# Dimerised carbon chain: what if hopping reaches past the nearest neighbour?

**Result under inspection.** A chain has cell length $a$, strong bonds of length $\tau$ with hopping $v$, and weak bonds with hopping $w$, where $v>w>0$. The maximally localised Wannier function of its lower band sits on the strong bond and has the spread

$$\Omega_0=\frac{\tau^2}{4}+\frac{a^2w^2}{8(v^2-w^2)} .$$

For $\tau=a/2$ this is $\frac{a^2}{16}\,\frac{v^2+w^2}{v^2-w^2}$. The assumption I want to test is that hopping stops at nearest neighbours.

## Conventions

My setting is a model of polyyne, taken as a straight carbon chain with alternating bonds. I keep one $p$ orbital per atom, perpendicular to the axis. The orbital of the other perpendicular orientation has opposite parity under a mirror plane containing the axis, so the two $\pi$ systems do not mix, and I treat one of them.

The orbitals are orthonormal and point-like: $x$ and $x^2$ are diagonal in them. The spread $\Omega=\langle x^2\rangle-\langle x\rangle^2$ is along the axis. Sites $A_n$ and $B_n$ lie at $na-\tau/2$ and $na+\tau/2$. Hopping $t$ enters the Hamiltonian as $-t$. Bloch sums carry the phase $e^{ikna}$ on both sites of cell $n$. I write $z=e^{ika}$ and use $\langle\cdot\rangle_k$ for the average over the Brillouin zone.

## Where the assumption enters

Second-neighbour hopping joins equal sublattices. Inversion about a strong-bond centre exchanges $A$ and $B$, so this hopping adds the same diagonal term to both. It shifts the energies and leaves the eigenvectors, hence the spread, unchanged.

The first correction therefore comes from third neighbours. There are two kinds:

- $u$ spans strong–weak–strong, over a distance $a+\tau$;
- $u'$ spans weak–strong–weak, over a distance $2a-\tau$.

The matrix element from $A$ to $B$ is then $-f$, with

$$f=v+wz+u z^{-1}+u'z^2=|f|\,e^{i\varphi(k)} .$$

The lower band has the eigenvector $(1,e^{i\varphi})/\sqrt2$, times a free phase $e^{i\gamma(k)}$. On these coefficients $x$ acts as $i\partial_k$ plus the site's position in the cell. This gives

$$\langle x\rangle=-\left\langle\gamma'+\tfrac12\varphi'\right\rangle_k,\qquad
\langle x^2\rangle=\left\langle(\gamma'+\tfrac12\varphi')^2\right\rangle_k+\tfrac14\left\langle(\varphi'-\tau)^2\right\rangle_k ,$$

where primes on $\varphi$ and $\gamma$ are $k$-derivatives.

I take $u,u'\ge0$ and $u+u'<v-w$. Then $f$ has a positive real part, $\varphi$ is periodic, and $\langle\varphi'\rangle_k=0$. The choice $\gamma=-\varphi/2$ is allowed. It removes the gauge-dependent part of the spread and puts the centre at $x=0$, on the strong bond. What remains is

$$\Omega=\frac{\tau^2}{4}+\frac14\left\langle\varphi'^2\right\rangle_k .$$

Up to here the third neighbours are included. The nearest-neighbour assumption enters at the next step, when I insert a particular $\varphi$.

With $u=u'=0$ and $r=w/v$, the logarithm of $1+rz$ gives

$$\varphi_0=-\sum_{n\ge1}\frac{(-r)^n}{n}\sin nka,\qquad
\left\langle\varphi_0'^2\right\rangle_k=\frac{a^2}{2}\sum_{n\ge1}r^{2n}=\frac{a^2r^2}{2(1-r^2)} ,$$

which reproduces $\Omega_0$.

## The first correction

To first order in $u$ and $u'$ the phase changes by

$$\varphi_1=\operatorname{Im}\frac{uz^{-1}+u'z^2}{v(1+rz)}=\sum_{n\ge1}s_n\sin nka .$$

Expanding the denominator in powers of $-rz$, I read off

$$s_1=-\frac{u}{v}(1-r^2),\qquad
s_n=\frac{u}{v}(-r)^{n+1}+\frac{u'}{v}(-r)^{n-2}\quad(n\ge2).$$

The spread changes by $\Omega_1=\frac12\langle\varphi_0'\varphi_1'\rangle_k$. Since different harmonics are orthogonal,

$$\Omega_1=-\frac{a^2}{4}\sum_{n\ge1}n(-r)^n s_n .$$

The series $\sum_{n\ge1} n r^{2n}=r^2/(1-r^2)^2$ then gives

$$\boxed{\;\Omega_1=\frac{a^2}{4v}\left\{u\left[\frac{r^3}{(1-r^2)^2}-r\right]-u'\left[\frac{1}{(1-r^2)^2}-1\right]\right\}\;}$$

The bond length $\tau$ has dropped out, because $\langle\varphi_1'\rangle_k=0$.

## Reading the signs

The $u'$ term is negative for every $0<r<1$: hopping across weak–strong–weak tightens the function. The $u$ term changes sign. Its bracket is positive when $r^2>(1-r^2)^2$, that is, when $r>(\sqrt5-1)/2$. Below that ratio $u$ tightens the function too; above it, $u$ spreads it.

Near $r=1$ both brackets grow as $1/[4(1-r)^2]$, so for $u\ne u'$

$$\Omega_1\to\frac{a^2(u-u')}{16\,v\,(1-r)^2}.$$

I can check this against the band structure. At $k=\pi/a$ we have $|f|=v-w-u+u'$. The leading form of $\Omega_0$ near $r=1$ is $a^2v/[16(v-w)]$. Replacing $v-w$ there by $v-w-u+u'$ and expanding gives the same expression. So the strongest part of the correction is a shift of the zone-boundary splitting.

For $u=u'=t$ that shift cancels, and the correction becomes

$$\Omega_1=-\frac{a^2t}{4v}\left[\frac{1+r+r^2}{(1-r)(1+r)^2}-(1-r)\right].$$

This is negative for $0<r<1$, since $1+r+r^2>1>(1-r^2)^2$. It grows as $1/(1-r)$, as $\Omega_0$ does, and the ratio $\Omega_1/\Omega_0$ tends to $-3t/v$. Equal third-neighbour hoppings thus tighten the function even though they leave the zone-boundary splitting alone.

At which hopping ratios does each kind of third-neighbour hopping tighten the Wannier function? The plot shows the first-order change $\Omega_1$ in units of $a^2t/(4v)$ against $r$, with only $u=t$, only $u'=t$, or both present. The curve for $u$ alone crosses zero at $r=$ 0.618, while the other two stay negative for all $r>0$ shown.

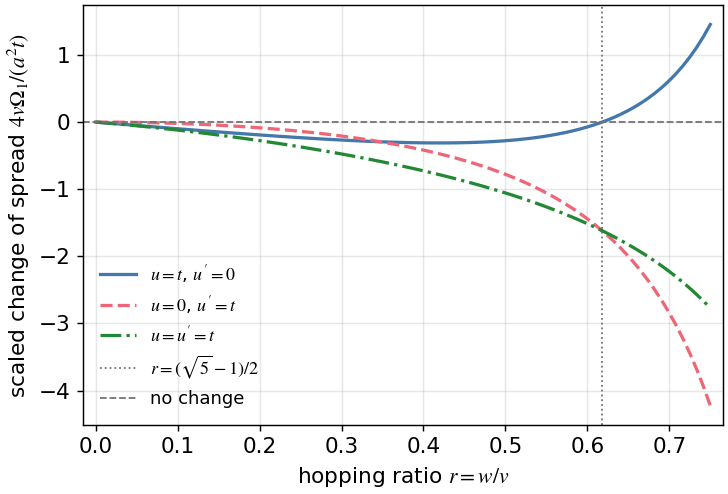

## Size in the polyyne model

All parameters here are assumed, so the numbers belong to the model:

| Assumed parameter | Value |
|---|---|
| cell length $a$ | 2.6 Å |
| strong-bond length $\tau$ | 1.2 Å |
| strong-bond hopping $v$ | 3.5 eV |
| weak-bond hopping $w$ | 2.5 eV |
| third neighbour $u$ | 0.1 eV |
| third neighbour $u'$ | 0.08 eV |

They satisfy $u+u'<v-w$. The hopping ratio is $r=$ 0.714, above the sign change of the $u$ term, so the two contributions oppose each other:

| Quantity, per $\pi$ band | Value (Å²) |
|---|---|
| $\Omega_0$, nearest neighbours | 1.240 |
| contribution of $u$ | 0.0389 |
| contribution of $u'$ | −0.122 |
| $\Omega_1$, their sum | −0.0835 |
| $\Omega$ from integrating $\varphi'^2$ with the complete $f$ | 1.156 |

The first-order correction lowers the spread by 6.74 percent. Integrating with the complete $f$ gives a shift that agrees with $\Omega_1$ to within 2 percent of the shift itself, so first order is enough for these parameters.

The smaller of the two hoppings, $u'$, decides the sign. At this $r$ its bracket is 3.94 times that of $u$, so $u$ would have to exceed $u'$ by that factor before the net correction turned positive. In this model, then, stopping at nearest neighbours overestimates the spread. The centre stays on the strong bond.